# Reading the number of moments from a peak

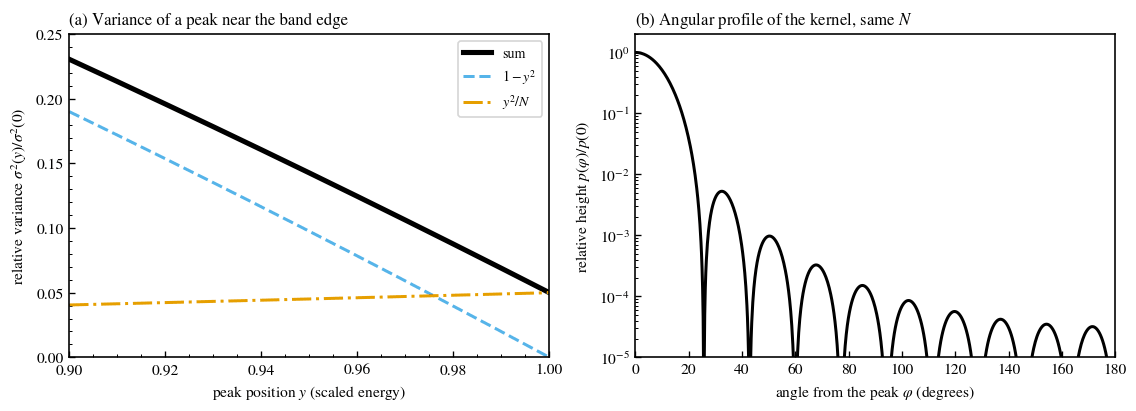

A sharp energy level has been rebuilt from $N$ Chebyshev moments of a spectrum, damped with the Jackson factors. These curves come from the exact formulas for its broadening. Nobody has written $N$ on the slide, so let's find it.

Start on the right. Beyond the main peak, the zeros are equally spaced, because the profile carries a factor $\cos^2[(N+1)\varphi/2]$. Their spacing is therefore $360^\circ/(N+1)$.

Find the dip at $60^\circ$ and count the arches from there to the right-hand edge, where the curve drops to its last zero. Divide $120^\circ$ by your count. You should get about $17^\circ$, and $360/17\approx21$. So $N=20$.

Why not use the main peak? It obeys a different rule: its first zero, near $26^\circ$, lies one and a half spacings from the centre. A denominator in the profile cancels the zero that would have come at half a spacing.

Now check on the left, with no counting. The black line is the variance relative to mid-band, the sum of the two coloured ones. At $y=1$ the blue part is gone, and only $1/N$ remains. Read the height where black meets the right-hand frame, and invert it.